\section*{Appendix: Energy loss along the separatrix}

A classical coordinate $x$ with inertia $M$ and momentum $p=M\dot x$ obeys the Langevin equation with Ohmic friction,
\begin{equation}\label{eq:lang}
\dot p=-V'(x)-\gamma p+\xi(t),\qquad
\langle\xi(t)\xi(t')\rangle=2M\gamma k_BT\,\delta_{\rm D}(t-t').
\end{equation}
The noise $\xi$ is Gaussian with zero mean, $\delta_{\rm D}$ is the Dirac function, and $\gamma$ is a damping rate, so that the friction force is $-M\gamma\dot x$. If $x$ is an angle, $M$ is a moment of inertia. The energy $E=p^2/2M+V$ is measured from the bottom of the well, and $E_b$ is the barrier height. The bottom and the top are parabolic, with angular frequencies defined by $M\omega_0^2=V''$ at the bottom and $M\omega_b^2=-V''$ at the top. The separatrix is the undamped orbit with $E=E_b$.

A \emph{passage} is the motion from one approach to a barrier top to the next. It begins and ends at a turning point next to a top if $E<E_b$, and at a top if $E>E_b$. In a well with one barrier it is a round trip, and in a periodic potential it is one crossing of a period. Its action and duration on the undamped orbit are
\begin{equation}\label{eq:action}
S(E)=\int p\,dx=\int\frac{p^2}{M}\,dt,\qquad
t_p(E)=\int\frac{M\,dx}{p}=\frac{dS}{dE}.
\end{equation}
The symbol $S$ without an argument means $S(E_b)$, and the reduced energy loss is defined as
\begin{equation}\label{eq:delta}
\delta=\frac{\gamma S}{k_BT}.
\end{equation}
We take the limit $E_b/k_BT\to\infty$ at fixed $\delta$ and fixed shape of the potential. Since $S$ is of order $E_b/\omega_b$, the ratio $\gamma/\omega_b$ then tends to zero. The friction is weak in this sense, and the work done by friction and noise during one passage is evaluated on the undamped orbit.

\subsection*{Problem 1. The mean loss}

Show that a particle whose energy lies within a few $k_BT$ of the barrier top loses on average the energy $\gamma S$ in one passage.

\textbf{Solution.} It\^o's rule applied to Eq.~\eqref{eq:lang} gives
\begin{equation}\label{eq:ito}
dE=-\gamma\Bigl(\frac{p^2}{M}-k_BT\Bigr)dt+\frac{p}{M}\,\xi\,dt .
\end{equation}
The last term has zero mean. Integration over one passage with Eq.~\eqref{eq:action} yields
\begin{equation}\label{eq:mean}
\langle\Delta E\rangle=-\gamma\bigl[S(E)-k_BT\,t_p(E)\bigr].
\end{equation}
The duration diverges on the separatrix, so the second term has to be estimated. Near the top, the distance from it is $\ell\cosh\omega_bt$ for $E<E_b$ and $\ell\sinh\omega_bt$ for $E>E_b$, with $\ell^2=2|E-E_b|/M\omega_b^2$. The time needed to reach a fixed distance therefore grows as $(2\omega_b)^{-1}\ln(E_b/|E-E_b|)$. A passage has two such ends, and
\begin{equation}
t_p=\frac{1}{\omega_b}\Bigl[\ln\frac{E_b}{|E-E_b|}+O(1)\Bigr].
\end{equation}
For $|E-E_b|$ of order $k_BT$, both $k_BT\,t_p$ and $S(E)-S=\int_{E_b}^{E}t_p\,dE'$ are of order $(k_BT/\omega_b)\ln(E_b/k_BT)$. Relative to $S$ they are of order $(k_BT/E_b)\ln(E_b/k_BT)$ and vanish in the limit taken. Hence $\langle\Delta E\rangle=-\gamma S$, and $\delta$ is the mean loss per passage in units of $k_BT$.

\subsection*{Problem 2. The distribution of the loss}

Find the probability density of the change $u=\Delta E/k_BT$ in one passage, and show that it preserves the Boltzmann distribution.

\textbf{Solution.} On a prescribed orbit the last term of Eq.~\eqref{eq:ito} is linear in the noise, so its integral is Gaussian. Its variance is
\begin{equation}
\iint\frac{p(t)p(t')}{M^2}\langle\xi(t)\xi(t')\rangle\,dt\,dt'
=2\gamma k_BT\int\frac{p^2}{M}\,dt=2\gamma k_BT\,S .
\end{equation}
Thus $u$ has mean $-\delta$ and variance $2\delta$, and its density is
\begin{equation}\label{eq:kernel}
P(u)=\frac{1}{\sqrt{4\pi\delta}}\exp\Bigl[-\frac{(u+\delta)^2}{4\delta}\Bigr].
\end{equation}
Successive passages sample the white noise in disjoint time intervals, so their energy changes are independent. Completing the square gives the transform
\begin{equation}\label{eq:g}
g(s)=\int_{-\infty}^{\infty}P(u)\,e^{su}\,du=e^{\delta s(s-1)} .
\end{equation}
With the reduced energy $\varepsilon=(E-E_b)/k_BT$, the value $g(1)=1$ is equivalent to
\begin{equation}\label{eq:boltz}
\int_{-\infty}^{\infty}P(\varepsilon-\varepsilon')\,e^{-\varepsilon'}d\varepsilon'=e^{-\varepsilon},
\end{equation}
which is the required invariance. The potential enters Eq.~\eqref{eq:kernel} through the single number $S$, which the next three problems supply.

\subsection*{Problem 3. The cubic well}

Find $S$ for $V=E_b(3y^2-2y^3)$, where $y=x/a$ and $a$ is the distance from the bottom to the top.

\textbf{Solution.} The curvature is $6E_b/a^2$ at $y=0$ and $-6E_b/a^2$ at $y=1$. Hence $\omega_b=\omega_0$ and $a\sqrt M=\sqrt{6E_b}/\omega_0$. The kinetic energy on the separatrix factorizes,
\begin{equation}
E_b-V=E_b(1-y)^2(1+2y),
\end{equation}
so the orbit runs from the top to the turning point $y=-1/2$ and back. The two halves contribute equally, and
\begin{equation}
S=2a\sqrt{2ME_b}\int_{-1/2}^{1}(1-y)\sqrt{1+2y}\,dy .
\end{equation}
With $v=1+2y$ the integral becomes $\frac14\int_0^3(3-v)\sqrt v\,dv=3\sqrt3/5$. The factor in front of it equals $4\sqrt3\,E_b/\omega_0$, and therefore
\begin{equation}\label{eq:cubic}
S=\frac{36E_b}{5\omega_0}.
\end{equation}

\subsection*{Problem 4. The symmetric quartic double well}

Find $S$ for one well of $V=E_b(1-y^2)^2$, where again $y=x/a$.

\textbf{Solution.} The curvature is $-4E_b/a^2$ at the top, $y=0$, and $8E_b/a^2$ at the minima, $y=\pm1$. Hence $\omega_0=\sqrt2\,\omega_b$ and $a\sqrt M=2\sqrt{E_b}/\omega_b$. On the separatrix $E_b-V=E_by^2(2-y^2)$, and a passage through the right well leads from the top to $y=\sqrt2$ and back:
\begin{equation}
S=2a\sqrt{2ME_b}\int_0^{\sqrt2}y\sqrt{2-y^2}\,dy .
\end{equation}
The integral equals $2\sqrt2/3$ and the factor in front of it equals $4\sqrt2\,E_b/\omega_b$, so that
\begin{equation}\label{eq:quartic}
S=\frac{16E_b}{3\omega_b}=\frac{16\sqrt2\,E_b}{3\omega_0}.
\end{equation}
The complete separatrix encloses both wells. It consists of two passages and has twice this action.

\subsection*{Problem 5. The cosine potential}

An angle $x$ moves in $V=\frac12E_b(1-\cos nx)$, which has $n$ wells on the circle. Find $S$, and find $S(E)$ and $t_p(E)$ below the top.

\textbf{Solution.} The curvatures at the bottom and the top have the same magnitude, which gives
\begin{equation}\label{eq:omega}
\omega_0=\omega_b=n\sqrt{\frac{E_b}{2M}} .
\end{equation}
On the separatrix $E_b-V=E_b\cos^2(nx/2)$. A passage leads from the top at $-\pi/n$ to the top at $\pi/n$ without a return trip:
\begin{equation}\label{eq:cos}
S=\sqrt{2ME_b}\int_{-\pi/n}^{\pi/n}\cos\frac{nx}{2}\,dx
=\frac4n\sqrt{2ME_b}=\frac{4E_b}{\omega_0}.
\end{equation}
This is the action per period of the potential. A closed oscillation just below the top contains two passages, and its action tends to $8E_b/\omega_0$.

For $m=E/E_b<1$, the substitution $\sin(nx/2)=\sqrt m\,\sin\theta$ in Eq.~\eqref{eq:action} gives
\begin{equation}\label{eq:finite}
S(E)=S\int_0^{\pi/2}\frac{m\cos^2\theta\,d\theta}{\sqrt{1-m\sin^2\theta}},\qquad
t_p=\frac{2}{\omega_0}\int_0^{\pi/2}\frac{d\theta}{\sqrt{1-m\sin^2\theta}} .
\end{equation}

\subsection*{Problem 6. The depopulation factor}

Let a particle be removed as soon as it crosses a barrier top, and let the levels deep in the well be in equilibrium. Find the quasi-stationary escape rate as a function of $\delta$.

\textbf{Solution.} The phase-space element is $dx\,dp=dE\,dt$, and for a high barrier the phase-space integral of $e^{-E/k_BT}$ over the well is $2\pi k_BT/\omega_0$. In equilibrium the flux arriving at one barrier in the range $d\varepsilon$, per particle in the well, is therefore $k_0e^{-\varepsilon}d\varepsilon$, where
\begin{equation}\label{eq:tst}
k_0=\frac{\omega_0}{2\pi}\,e^{-E_b/k_BT}
\end{equation}
is the transition-state rate for one barrier. Write the actual flux as $k_0f(\varepsilon)\,d\varepsilon$. In the cosine well both barriers have the same $f$ by symmetry. Particles arriving with $\varepsilon<0$ are reflected and make another passage, so
\begin{equation}\label{eq:wh}
f(\varepsilon)=\int_{-\infty}^0P(\varepsilon-\varepsilon')f(\varepsilon')\,d\varepsilon' .
\end{equation}
As boundary conditions, $f-e^{-\varepsilon}$ stays bounded for $\varepsilon\to-\infty$, and $fe^{\varepsilon}$ stays bounded for $\varepsilon\to\infty$. The escape rate per barrier is $k_0A$, where $A=\int_0^\infty f\,d\varepsilon$ is the depopulation factor. Define
\begin{equation}\label{eq:F}
F_+(s)=\int_0^\infty fe^{s\varepsilon}d\varepsilon,\qquad
F_-(s)=\frac1{s-1}+\int_{-\infty}^0(f-e^{-\varepsilon})\,e^{s\varepsilon}d\varepsilon .
\end{equation}
The first integral is analytic for ${\rm Re}\,s<1$ and the second for ${\rm Re}\,s>0$. Subtracting Eq.~\eqref{eq:boltz} from Eq.~\eqref{eq:wh} and transforming in the common strip gives $F_++F_-=gF_-$, that is,
\begin{equation}\label{eq:K}
F_+=-KF_-,\qquad K=1-g .
\end{equation}

On the line $s=\frac12+i\lambda$ we have $g=e^{-\delta(\lambda^2+1/4)}$, so $K$ is positive and tends to one at both ends. Cauchy's integral of $\ln K$ along this line then provides the Wiener--Hopf factorization $K=K_+K_-$. The factor $K_+$ is analytic and free of zeros to the left of the line, $K_-$ is so to the right, and both tend to one at infinity. Equation~\eqref{eq:K} becomes
\begin{equation}
\frac{F_+}{K_+}+\frac{K_-(1)}{s-1}=-K_-F_-+\frac{K_-(1)}{s-1}.
\end{equation}
The left side is analytic to the left of the line. The right side is analytic to the right of it, because the pole at $s=1$ cancels. Both sides vanish at infinity, so by Liouville's theorem they are zero, and $F_+(0)=K_+(0)K_-(1)$. The Cauchy integrals for the logarithms of these two factors have the weights $1/[2\pi(\frac12\pm i\lambda)]$, which add to give
\begin{equation}\label{eq:general}
\ln F_+(0)=\frac1{2\pi}\int_{-\infty}^{\infty}\frac{\ln K\,d\lambda}{\lambda^2+1/4}.
\end{equation}
Since $A=F_+(0)$, the substitution $\lambda=\frac12\tan\theta$ yields the Mel'nikov--Meshkov factor
\begin{equation}\label{eq:A}
A(\delta)=\exp\Bigl\{\frac2\pi\int_0^{\pi/2}\ln\bigl[1-e^{-\delta/(4\cos^2\theta)}\bigr]d\theta\Bigr\}.
\end{equation}

\subsection*{Problem 7. The friction at which depopulation matters}

Find the limits of $A(\delta)$ and, for each of the three potentials, the friction at which the escape rate is half the transition-state value.

\textbf{Solution.} The integrand of Eq.~\eqref{eq:A} is negative and rises to zero as $\delta$ grows. Hence $A$ increases monotonically and tends to one. For small $\delta$ put $\eta=\delta/(4\cos^2\theta)$ and write
\begin{equation}
\ln(1-e^{-\eta})=\ln\delta-2\ln(2\cos\theta)+\ln\frac{1-e^{-\eta}}{\eta}.
\end{equation}
The second term integrates to zero between $0$ and $\pi/2$. The third tends monotonically to zero as $\delta\to0$, and so does its integral. Thus $A/\delta\to1$, and the rate becomes proportional to the friction.

Quadrature gives $A(1/10)=0.0771$, $A(1)=0.443$ and $A(10)=0.974$, and $A=1/2$ is reached at $\delta_{1/2}=1.23$. The change between the two limits thus takes place at $\delta$ of order one. Equations~\eqref{eq:cubic}, \eqref{eq:quartic} and \eqref{eq:cos} share the form $S=cE_b/\omega_b$, so that
\begin{equation}\label{eq:result}
\delta=c\,\frac{\gamma}{\omega_b}\,\frac{E_b}{k_BT},\qquad
\frac{\gamma_{1/2}}{\omega_b}=\frac{\delta_{1/2}}{c}\,\frac{k_BT}{E_b},
\end{equation}
with the following coefficients.
\begin{center}
\begin{tabular}{lccc}
Potential & $\omega_b/\omega_0$ & $c$ & $\delta_{1/2}/c$\\ \hline
cubic well & $1$ & $36/5$ & 0.171\\
quartic, one well & $1/\sqrt2$ & $16/3$ & 0.231\\
cosine, one period & $1$ & $4$ & 0.308
\end{tabular}
\end{center}
Depopulation therefore matters when $\gamma/\omega_b$ is of order $k_BT/E_b$ or smaller.

\subsection*{Problem 8. Three wells on a circle}

In the cosine potential with $n=3$, a particle that crosses a barrier is no longer removed and may cross further barriers before it is trapped. Find the rate constant $k$ for transfer from a well to one specified neighbour, defined through the populations $N_j$ by $\dot N_j=k(N_{j+1}+N_{j-1}-2N_j)$.

\textbf{Solution.} The equations are linear, so it suffices to follow a deviation from uniform population proportional to $z^j$, with $z=e^{2\pi i/3}$. By the definition of $k$ it decays at the rate $3k$. Let $k_0z^jf_R$ and $k_0z^jf_L$ be the fluxes arriving at the right and left barriers of well $j$. Both $f_R$ and $f_L$ obey the boundary conditions of Problem 6, and their transforms $R_\pm$ and $L_\pm$ are defined as in Eq.~\eqref{eq:F}.

A particle arriving at the right barrier has either entered from well $j-1$ with $\varepsilon>0$ or been reflected at the left barrier with $\varepsilon<0$. This balance and its mirror image read
\begin{equation}
R_++R_-=g\,(z^{-1}R_++L_-),\qquad L_++L_-=g\,(zL_++R_-).
\end{equation}
Solving for $R_+$ and $L_+$ and forming $J=R_+-zL_+$ gives
\begin{equation}
J=-K_3\,(R_--zL_-),\qquad
K_3=\frac{1-g^2}{(1-gz)(1-g/z)}=\frac{(1-g)(1-g^2)}{1-g^3}.
\end{equation}
This has the form of Eq.~\eqref{eq:K}, with a function $K_3$ that is positive on the line and tends to one, and with a pole of residue $1-z$ at $s=1$. Hence $J(0)=(1-z)B$, where $\ln B$ is the right side of Eq.~\eqref{eq:general} with $K_3$ in place of $K$.

The net flux from well $j$ to well $j+1$ is $k_0z^jJ(0)$. The deviation therefore decays at the rate $k_0(1-z^{-1})(1-z)B=3k_0B$. By Eq.~\eqref{eq:g}, squaring or cubing $g$ doubles or triples $\delta$, so
\begin{equation}\label{eq:B}
k=k_0B,\qquad B=\frac{A(\delta)\,A(2\delta)}{A(3\delta)} .
\end{equation}
Because $A$ increases with $\delta$, the factor $B$ is smaller than $A(\delta)$. It tends to one for large $\delta$ and equals $1/2$ at $\delta=1.54$. For small $\delta$ it approaches $2\delta/3$, so that $k$ is one third of the rate $2k_0\delta$ of first escape over the two barriers of a well.

The rate in units of $k_0$ is plotted against $\delta$ on logarithmic axes, both for escape over one barrier, $A$, and for transfer to one neighbour among three wells, $B$, together with the limiting forms $\min(\delta,1)$ and $\min(2\delta/3,1)$. Both factors are proportional to the friction at small $\delta$ and approach one at large $\delta$, with $B$ below $A$ throughout. In between they fall well below their limiting forms, and they pass through $1/2$ at $\delta=1.23$ and $\delta=1.54$, respectively.

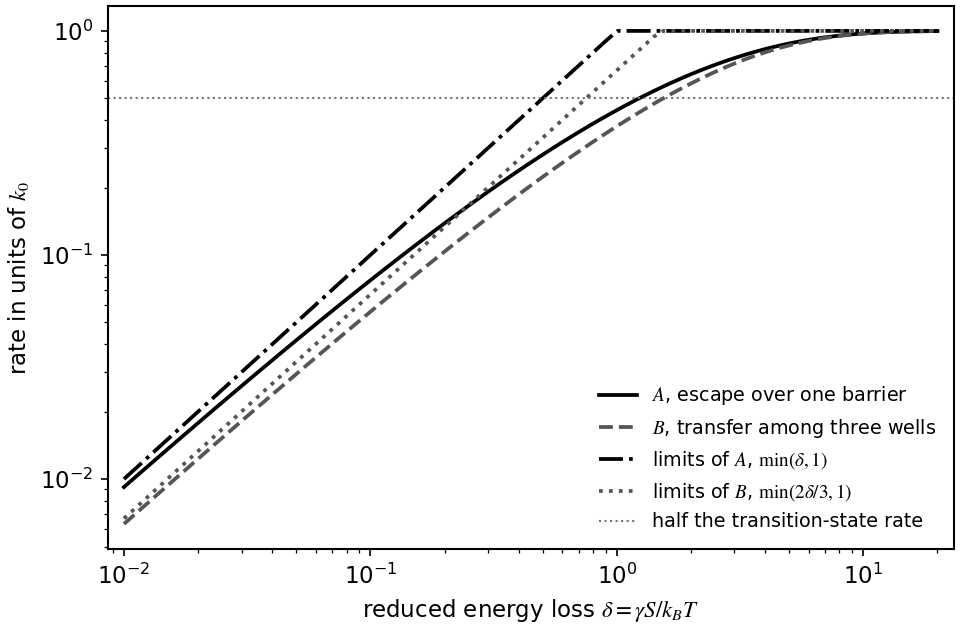

\subsection*{Problem 9. A methyl rotor in a solid}

A methyl group whose axis is held fixed by a solid, as in crystalline toluene or on a methyl-terminated silicon surface, is modelled as a classical rigid rotor. Three hydrogen atoms of mass $m_{\rm H}=1.008$~amu lie at an assumed distance $r=1.0$~\AA\ from the axis. The surroundings act through the cosine potential with $n=3$ and an assumed barrier $E_b=100$~meV, and through Ohmic friction with assumed damping rates of 0.1, 0.3, 1 and 3~ps$^{-1}$. The results belong to this model and are not data on either material. At $T=150$~K, find the separatrix action, the size of the terms dropped in Problem 1, and the reorientation rate given by the high-barrier formulas.

\textbf{Solution.} The moment of inertia is $M=3m_{\rm H}r^2=3.02$~amu\,\AA$^2$. Equations~\eqref{eq:omega} and \eqref{eq:cos} give
\begin{equation}
\omega_0=37.9\ {\rm ps}^{-1},\qquad
S=\frac{4E_b}{\omega_0}=10.6\ {\rm meV\,ps}.
\end{equation}
The thermal energy is $k_BT=12.9$~meV, so $E_b/k_BT=7.74$ and $\hbar\omega_0/k_BT=1.93$. The latter ratio exceeds one, so classical motion enters as a premise of the model and does not follow from its parameters.

At $E=E_b-k_BT$, Eq.~\eqref{eq:finite} gives $S(E)/S=0.81$ and $k_BT\,t_p/S=0.16$. By Eq.~\eqref{eq:mean}, the mean loss at this energy is 0.65 of the limiting value $\gamma S$. The rates below are those of the high-barrier limit, in which these three ratios are replaced by one, zero and one.

From Eq.~\eqref{eq:delta}, $\delta=\gamma\times0.817$~ps. The loss per third of a turn equals $k_BT$ at $\gamma=1.22$~ps$^{-1}$, where $\gamma/\omega_0=k_BT/4E_b=0.0323$. Equation~\eqref{eq:tst} gives $k_0=2.63$~ns$^{-1}$, and Eq.~\eqref{eq:B} gives the following rates, for which $\gamma/\omega_0$ is at most 0.079.
\begin{center}
\begin{tabular}{cccc}
$\gamma$ (ps$^{-1}$) & $\delta$ & $B$ & $k$ (ns$^{-1}$)\\ \hline
0.1 & 0.0817 & 0.0464 & 0.122\\
0.3 & 0.245 & 0.123 & 0.325\\
1 & 0.817 & 0.325 & 0.855\\
3 & 2.45 & 0.649 & 1.71
\end{tabular}
\end{center}
For $\delta\to0$ the frequency cancels between $k_0$ and $S$, and
\begin{equation}
k\simeq\frac23k_0\delta=\frac{4\gamma}{3\pi}\,\frac{E_b}{k_BT}\,e^{-E_b/k_BT},
\end{equation}
which at fixed $\gamma$ is independent of the moment of inertia. The reorientation rate of the model rotor reaches half its transition-state value at $\gamma=1.89$~ps$^{-1}$, that is, at $\gamma/\omega_0=0.0498$.